# The sign of the complementary functional in the density-based basis-set correction

A density-based basis-set correction adds a functional of the density to the energy of a wave function taken from a restricted space. The sign of this complementary functional decides whether the energy cost of the restriction at a given density is cancelled or counted twice. The attempt in Section 3 takes the sign positive and is wrong. The valid derivation is in Section 6.

## 1. Constrained searches

Consider $N$ electrons with the Hamiltonian $\hat H=\hat T+\hat W+\hat V$, made of the kinetic energy, the electron interaction and a local external potential $v$. The expectation value of $\hat V$ in a state $\Psi$ is fixed by the density $n_\Psi$. We write it as $(v|n_\Psi)=\int v\,n_\Psi\,d^3r$, with a sum over sites in place of the integral on a lattice. Wave functions are real and normalised, and every minimum written below is assumed to be attained.

Let $B$ be a finite-dimensional subspace of the $N$-electron space. If $B$ is spanned by all determinants of an orbital basis, the lowest eigenvalue of $\hat H$ projected on $B$ is the full configuration-interaction energy $E_{\rm FCI}^B$. We keep this symbol for any subspace. The densities of all states form a set $\mathcal D$. The densities of the states in $B$ form a subset $\mathcal D^B$, and its members are called representable in $B$.

The Levy–Lieb functional and its restriction to $B$ are

$$F[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat W|\Psi\rangle,\qquad F^B[n]=\min_{\Psi\in B,\ \Psi\to n}\langle\Psi|\hat T+\hat W|\Psi\rangle, \tag{1}$$

where $\Psi\to n$ means $n_\Psi=n$. The first is defined on $\mathcal D$ and the second on $\mathcal D^B$. A minimisation over states can be done first at fixed density and then over densities, so the Rayleigh–Ritz principle gives

$$E_0=\min_{n\in\mathcal D}\{F[n]+(v|n)\},\qquad E_{\rm FCI}^B=\min_{n\in\mathcal D^B}\{F^B[n]+(v|n)\}\ \ge E_0 . \tag{2}$$

The restriction enters the second expression in two places: $F^B$ replaces $F$, and $\mathcal D^B$ replaces $\mathcal D$.

## 2. The two-site model of the hydrogen molecule

Each atom carries one orbital, and the two orbitals are orthonormal. The Hamiltonian is

$$\hat H=-t\sum_\sigma(\hat c_{1\sigma}^\dagger\hat c_{2\sigma}+\hat c_{2\sigma}^\dagger\hat c_{1\sigma})+U\sum_{i=1}^2\hat n_{i\uparrow}\hat n_{i\downarrow}-\Delta\,\hat x,\qquad \hat x=\tfrac12(\hat n_1-\hat n_2), \tag{3}$$

with $t>0$, $U>0$ and $\Delta\ge0$. The three terms play the parts of $\hat T$, $\hat W$ and $\hat V$, and the nuclear repulsion is omitted. The symmetric molecule has $\Delta=0$, while a bias $\Delta>0$ lowers site 1 relative to site 2. For two electrons the density is the single number $x=\langle\hat x\rangle$, and $(v|n)=-\Delta x$. Numerical results use the assumed parameters $t=$ 3 eV and $U=$ 6 eV and are results of this model.

The full space is taken to be the space of two-electron singlets, spanned by

$$|S\rangle=\frac{\hat c_{1\uparrow}^\dagger\hat c_{2\downarrow}^\dagger+\hat c_{2\uparrow}^\dagger\hat c_{1\downarrow}^\dagger}{\sqrt2}|0\rangle,\qquad|\pm\rangle=\frac{\hat c_{1\uparrow}^\dagger\hat c_{1\downarrow}^\dagger\pm\hat c_{2\uparrow}^\dagger\hat c_{2\downarrow}^\dagger}{\sqrt2}|0\rangle .$$

In the order $S,+,-$ the Hamiltonian matrix is

$$H=\begin{pmatrix}0&-2t&0\\-2t&U&-\Delta\\0&-\Delta&U\end{pmatrix}. \tag{4}$$

A state with coefficients $(a_S,a_+,a_-)$ therefore has

$$\langle\hat T+\hat W\rangle=-4t\,a_Sa_++U(a_+^2+a_-^2),\qquad x=2a_+a_- . \tag{5}$$

### The restricted functional

Let $g$ and $u$ be the bonding and antibonding combinations of the site orbitals. The closed-shell determinants are $|gg\rangle=(|+\rangle+|S\rangle)/\sqrt2$ and $|uu\rangle=(|+\rangle-|S\rangle)/\sqrt2$, and the singlet with one electron in each orbital is $|-\rangle$. We form $B$ by omitting the doubly excited determinant $|uu\rangle$. Its states are $\cos\theta\,|gg\rangle+\sin\theta\,|-\rangle$, and Eq. (5) gives

$$\langle\hat T+\hat W\rangle=m-A\cos2\theta,\qquad x=\frac{\sin2\theta}{\sqrt2},\qquad m=\frac{3U}{4}-t,\qquad A=t+\frac U4 .$$

The representable densities are thus $|x|\le x_{\max}=1/\sqrt2$. At a given $x$ we have $\cos2\theta=\pm\sqrt{1-2x^2}$, and the upper sign gives the lower energy:

$$F^B(x)=m-A\sqrt{1-2x^2}. \tag{6}$$

Minimising $F^B(x)-\Delta x$ gives the uncorrected energy and density,

$$E_{\rm FCI}^B=m-\sqrt{A^2+\Delta^2/2},\qquad x_{\rm FCI}=\frac{\Delta}{2\sqrt{A^2+\Delta^2/2}} . \tag{7}$$

### The unrestricted functional

For a parameter $0\le q<1$ define

$$\varepsilon(q)=\frac U2-\sqrt{\frac{U^2}{4}+\frac{4t^2}{1-q^2}},\qquad\lambda(q)=q\,[U-\varepsilon(q)] . \tag{8}$$

Substitution shows that $(-2t/\varepsilon,\,1,\,q)$ is an eigenvector of the matrix (4) at the bias $\Delta=\lambda$, with eigenvalue $\varepsilon$. For $q>0$ its components are positive, while the off-diagonal elements are non-positive and connect all three states. By the Perron–Frobenius theorem it is the ground state. For $q=0$ the eigenvalues are $U$ and $(U\pm R)/2$, with $R=\sqrt{U^2+16t^2}$, and $\varepsilon(0)$ is the lowest of them.

A ground state minimises $\langle\hat T+\hat W\rangle$ among the states of its own density. This gives $F$ in parametric form:

$$x(q)=\frac{2q}{1+q^2+4t^2/\varepsilon^2},\qquad F\big(x(q)\big)=\varepsilon+\lambda\,x(q). \tag{9}$$

Since $|\varepsilon|$ grows with $q$, the bias $\lambda$ rises from 0 to infinity. Both terms of $1/x=(q+1/q)/2+2t^2/(q\varepsilon^2)$ decrease, so $x$ rises from 0 towards 1. Exchanging the sites gives $F(-x)=F(x)$. At the symmetric density,

$$F(0)=\frac{U-R}{2},\qquad F^B(0)=\frac U2-2t . \tag{10}$$

## 3. A wrong attempt

**The argument of this section is wrong, and so is its result.** Its equations are labelled W.

The restricted search in Eq. (1) runs over fewer states than the unrestricted one, so $F^B\ge F$. The attempt regards the difference as the energy that the basis misses and adopts it as the complementary functional:

$$\bar E_{\rm w}^B[n]=F^B[n]-F[n]\ \ge0\qquad\text{(wrong)}. \tag{W1}$$

It adds this functional to the energy of a state in $B$ and minimises:

$$E_{\rm w}=\min_{\Psi\in B}\big\{\langle\Psi|\hat H|\Psi\rangle+\bar E_{\rm w}^B[n_\Psi]\big\}. \tag{W2}$$

The search at fixed density turns $\langle\hat T+\hat W\rangle$ into $F^B$. In the two-site model this leaves

$$E_{\rm w}=\min_{|x|\le x_{\max}}\big\{2F^B(x)-F(x)-\Delta x\big\}. \tag{W3}$$

Take the symmetric molecule, $\Delta=0$. Because $F$ enters with a minus sign, we need an upper bound on $F$ to locate the minimum. The ground state at $x=0$ is $(a,b,0)$, with $b^2=(1-U/R)/2$ and $s\equiv2ab=4t/R$. For $U\le4t$, which the assumed parameters satisfy, $s^2\ge1/2$. The normalised trial state

$$a_S=\frac{\sqrt{s^2-x^2}}{2b},\qquad a_+=b,\qquad a_-=\frac{x}{2b}$$

then exists for every $|x|\le x_{\max}$ and has density $x$. Inserting it in Eq. (5) gives

$$F(x)-F(0)\le\frac{Ux^2}{4b^2}+2t\left(s-\sqrt{s^2-x^2}\right).$$

Put $w=\sqrt{1-2x^2}$, so that $x^2=(1-w)(1+w)/2\le1-w$. From $s^2\ge1/2$ follows $\sqrt{s^2-x^2}\ge sw$, and hence $s-\sqrt{s^2-x^2}\le x^2/[s(1+w)]=\tfrac12(1-w)/s$. Together these inequalities give

$$F(x)-F(0)\le K(1-w),\qquad K=\frac{U}{4b^2}+\frac ts=\frac{R(R+U)}{4(R-U)} .$$

By Eq. (6), $F^B(x)-F^B(0)=A(1-w)$. The function minimised in (W3) therefore exceeds its value at $x=0$ by at least $2(A-K/2)(1-w)$. Here $A=$ 4.50 eV is larger than $K/2=$ 4.39 eV, so the minimum lies at $x=0$, and Eq. (10) gives

$$E_{\rm w}=2F^B(0)-F(0)=\frac U2-4t+\frac R2\qquad\text{(wrong)}. \tag{W4}$$

The attempt ends with the wrong corrected energy $E_{\rm w}=$ -2.292 eV.

## 4. The symptom

At $\Delta=0$ the uncorrected energy is $E_{\rm FCI}^B=U/2-2t=$ -3.000 eV. The supposed correction has raised it by 0.708 eV. But $E_{\rm FCI}^B$ is already an upper bound to $E_0$, by Eq. (2), so an energy above it is farther from $E_0$ than the uncorrected one. This test needs no knowledge of $E_0$.

The symptom extends beyond the model. For every state in $B$ the first term of (W2) is at least $E_{\rm FCI}^B$ and the second is non-negative. Hence

$$E_{\rm w}\ge E_{\rm FCI}^B\ge E_0 \tag{11}$$

for any Hamiltonian and subspace that meet the premises of Section 1.

Perturbation theory identifies the error as one of sign. At $\Delta=0$ the omitted determinant $|uu\rangle$ couples to $|gg\rangle$ through the matrix element $U/2$, and its diagonal energy is higher by $4t$. Restoring it shifts the energy at second order by $-(U/2)^2/(4t)=-U^2/(16t)$. The shift produced by the attempt is

$$E_{\rm w}-E_{\rm FCI}^B=\frac R2-2t=+\frac{U^2}{16t}+O\!\left(\frac{U^4}{t^3}\right).$$

The leading term has the required magnitude and the opposite sign.

## 5. The faulty line

The fault is in (W1). The inequality $F^B\ge F$ is true, but it says that the restricted space gives too much energy. The difference $F^B-F$ is an excess and has to be removed. A functional that is added to the energy must complete $F^B$ to $F$:

$$F^B[n]+\bar E^B[n]=F[n].$$

The choice (W1) gives instead $F^B+\bar E_{\rm w}^B=F+2(F^B-F)$, which contains the excess twice. This is visible in (W3), where $F^B$ appears doubled although it should have cancelled. The steps from (W2) to (W4) are correct operations on the wrong functional.

## 6. The mended derivation

On $\mathcal D^B$ define

$$\bar E^B[n]=F[n]-F^B[n]\ \le0 . \tag{12}$$

The inequality holds because every state admitted to the restricted search is also admitted to the unrestricted one. It becomes an equality when a minimiser of the unrestricted search at that density lies in $B$. Neither search contains $v$, so $\bar E^B$ is independent of the external potential. The corrected energy is

$$E_0^B=\min_{\Psi\in B}\big\{\langle\Psi|\hat H|\Psi\rangle+\bar E^B[n_\Psi]\big\}. \tag{13}$$

**Cancellation.** Among the states of one density, $(v|n)$ and $\bar E^B[n]$ are constants. The search at fixed density acts on $\langle\hat T+\hat W\rangle$ and yields $F^B[n]$, so that

$$E_0^B=\min_{n\in\mathcal D^B}\big\{F^B[n]+(v|n)+\bar E^B[n]\big\}=\min_{n\in\mathcal D^B}\big\{F[n]+(v|n)\big\}. \tag{14}$$

Of the two restrictions in Eq. (2), the one on the functional has disappeared. The one on the set of densities remains.

**Lower bound.** Equation (14) minimises the same functional as the expression for $E_0$ in Eq. (2), over the subset $\mathcal D^B$ of $\mathcal D$. Therefore $E_0^B\ge E_0$: although the correction is non-positive, it cannot take the energy below the ground-state energy.

**Upper bound.** Use the lowest eigenstate of the projected Hamiltonian, with density $n_{\rm FCI}$, as a trial state in Eq. (13). This gives $E_0^B\le E_{\rm FCI}^B+\bar E^B[n_{\rm FCI}]$, and the last term is non-positive by Eq. (12). The bounds combine to

$$\boxed{\,E_0\le E_0^B\le E_{\rm FCI}^B+\bar E^B[n_{\rm FCI}]\le E_{\rm FCI}^B\,} \tag{15}$$

The third member is the energy obtained by evaluating the correction once, at the uncorrected density. It equals $F[n_{\rm FCI}]+(v|n_{\rm FCI})$.

**Equality.** Suppose that a ground-state density $n_0$ belongs to $\mathcal D^B$. It is then admitted in Eq. (14), where it gives $F[n_0]+(v|n_0)=E_0$. With the lower bound this makes $E_0^B=E_0$. Conversely, suppose that $E_0^B=E_0$, and let $n_*$ be the minimising density in Eq. (14). The state that realises $F[n_*]$ has energy $E_0$ and is a ground state, so $n_*$ is a ground-state density. Thus

$$E_0^B=E_0\quad\Longleftrightarrow\quad\text{a ground-state density is representable in }B. \tag{16}$$

The condition concerns the density and does not require the ground-state wave function to lie in $B$. The premises of Eqs. (15) and (16) are a local external potential, attained minima, and the functional (12) built from the two searches (1).

### Application to the two-site model

At $\Delta=0$ the ground-state density is $x=0$, which is representable. Equation (10) gives

$$\bar E^B(0)=2t-\frac R2,\qquad E_0^B=F^B(0)+\bar E^B(0)=\frac{U-R}{2}=E_0 . \tag{17}$$

The correction is -0.708 eV and the corrected energy is -3.708 eV. The minimising state is the single determinant $|gg\rangle$. It has the ground-state density, although the ground state itself contains $|uu\rangle$.

With a bias, the ground-state energy $E_0$ and density $x_0$ follow from Eqs. (8) and (9) at the root of $\lambda(q)=\Delta$. Since $x$ and $\lambda$ both increase with $q$, the density is representable up to the bias $\Delta_*=\lambda(q_*)$, where $x(q_*)=x_{\max}$. For the assumed parameters $\Delta_*=$ 10.9 eV.

For larger bias, the variational principle at $\Delta_*$ gives $F(x)-\Delta_*x\ge F(x_{\max})-\Delta_*x_{\max}$. It follows that

$$F(x)-\Delta x\ge F(x_{\max})-\Delta x_{\max}+(\Delta-\Delta_*)(x_{\max}-x).$$

The last term is non-negative for representable $x$, so the minimum in Eq. (14) lies at $x_{\max}$. Hence

$$E_0^B=\begin{cases}E_0,&\Delta\le\Delta_*,\\ F(x_{\max})-\Delta\,x_{\max}>E_0,&\Delta>\Delta_*,\end{cases} \tag{18}$$

with $F(x_{\max})=$ 0.163 eV.

## 7. The size of the error

Let $\delta=E_{\rm FCI}^B-E_0$ be the error of the uncorrected calculation. Using the uncorrected state as a trial state in (W2) gives $E_{\rm w}\le E_{\rm FCI}^B-\bar E^B[n_{\rm FCI}]$. Equation (15) shows that $-\bar E^B[n_{\rm FCI}]\le\delta$. Together with Eq. (11), this yields

$$\delta\le E_{\rm w}-E_0\le2\delta . \tag{19}$$

The wrong sign thus leaves between one and two times the original error, whereas the right sign leaves between zero and $\delta$.

The symmetric molecule with the assumed parameters reaches the upper limit. From (W4) and Eq. (17),

$$E_{\rm w}-E_0=R-4t=2\delta . \tag{20}$$

The uncorrected error of 0.708 eV, which the mended correction removes, is doubled to 1.416 eV.

The table adds one bias below $\Delta_*$ and one above it. For these, (W3) is minimised numerically over $q$ with Eqs. (6), (8) and (9). Energies are in eV.

| Quantity | $\Delta=0$ | $\Delta=$ 3 eV | $\Delta=$ 15 eV |
|---|---|---|---|
| Ground-state energy $E_0$ | -3.708 | -3.970 | -10.765 |
| Corrected energy $E_0^B$ | -3.708 | -3.970 | -10.443 |
| $E_{\rm FCI}^B+\bar E^B(x_{\rm FCI})$ | -3.708 | -3.856 | -10.184 |
| Uncorrected energy $E_{\rm FCI}^B$ | -3.000 | -3.475 | -10.022 |
| Wrong energy $E_{\rm w}$ | -2.292 | -3.216 | -9.915 |
| Error $E_{\rm w}-E_0$ | 1.416 | 0.754 | 0.850 |
| $(E_{\rm w}-E_0)/\delta$ | 2 | 1.52 | 1.14 |
| Ground-state density $x_0$ | 0 | 0.178 | 0.848 |
| Corrected density | 0 | 0.178 | 0.707 |
| Uncorrected density $x_{\rm FCI}$ | 0 | 0.302 | 0.651 |
| Wrong density $x_{\rm w}$ | 0 | 0.422 | 0.627 |

At both non-zero biases the wrong sign also moves the density farther from $x_0$ than the uncorrected density is. At $\Delta=$ 3 eV the mended correction recovers both $E_0$ and $x_0$. At $\Delta=$ 15 eV the ground-state density lies outside $\mathcal D^B$, and the mended correction reduces the energy error from 0.743 eV to 0.322 eV. This remainder comes from the restriction on the densities in Eq. (14), and the wrong sign adds a further 0.528 eV to it.

There is one bias at which the energy fails to reveal the slip. The ground state lies in $B$ when $a_S=a_+$, which by the eigenvector given below Eq. (8) means $\varepsilon=-2t$. Equation (8) then gives $q^2=U/(U+2t)$ and $\Delta=\sqrt{U(U+2t)}$, which is 8.49 eV for the assumed parameters. At this bias $\delta=0$, and Eqs. (15) and (19) force $E_0=E_0^B=E_{\rm FCI}^B=E_{\rm w}=-2t$. A comparison of energies that is to test the sign of the complementary functional must therefore be made for a potential with $\delta>0$.

All four curves meet at zero at $\Delta=$ 8.49 eV in the figure, which shows the errors of the wrong, uncorrected, once-corrected and fully corrected energies against the bias for $t=$ 3 eV and $U=$ 6 eV. On either side of this point the wrong energy lies above the uncorrected one, and its error approaches $2\delta$ as $\Delta\to0$. The corrected energy $E_0^B$ stays exact up to $\Delta_*=$ 10.9 eV, whereas evaluating the correction once at $x_{\rm FCI}$ in general removes only part of the error.

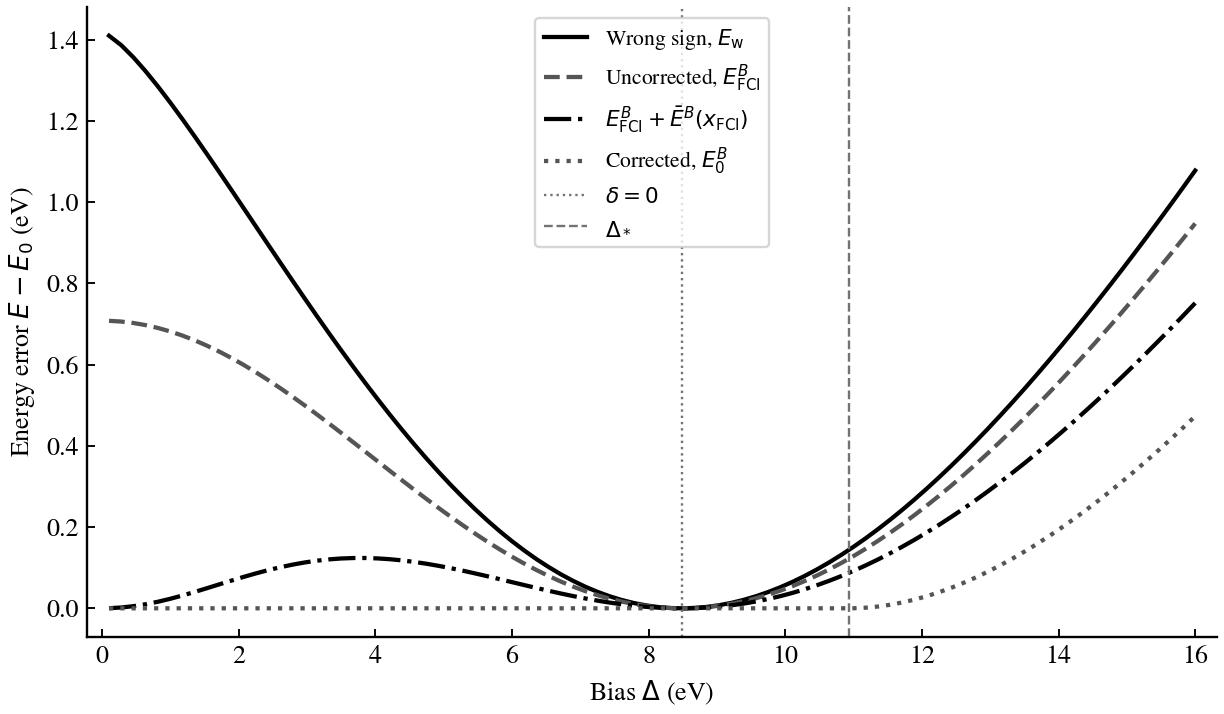

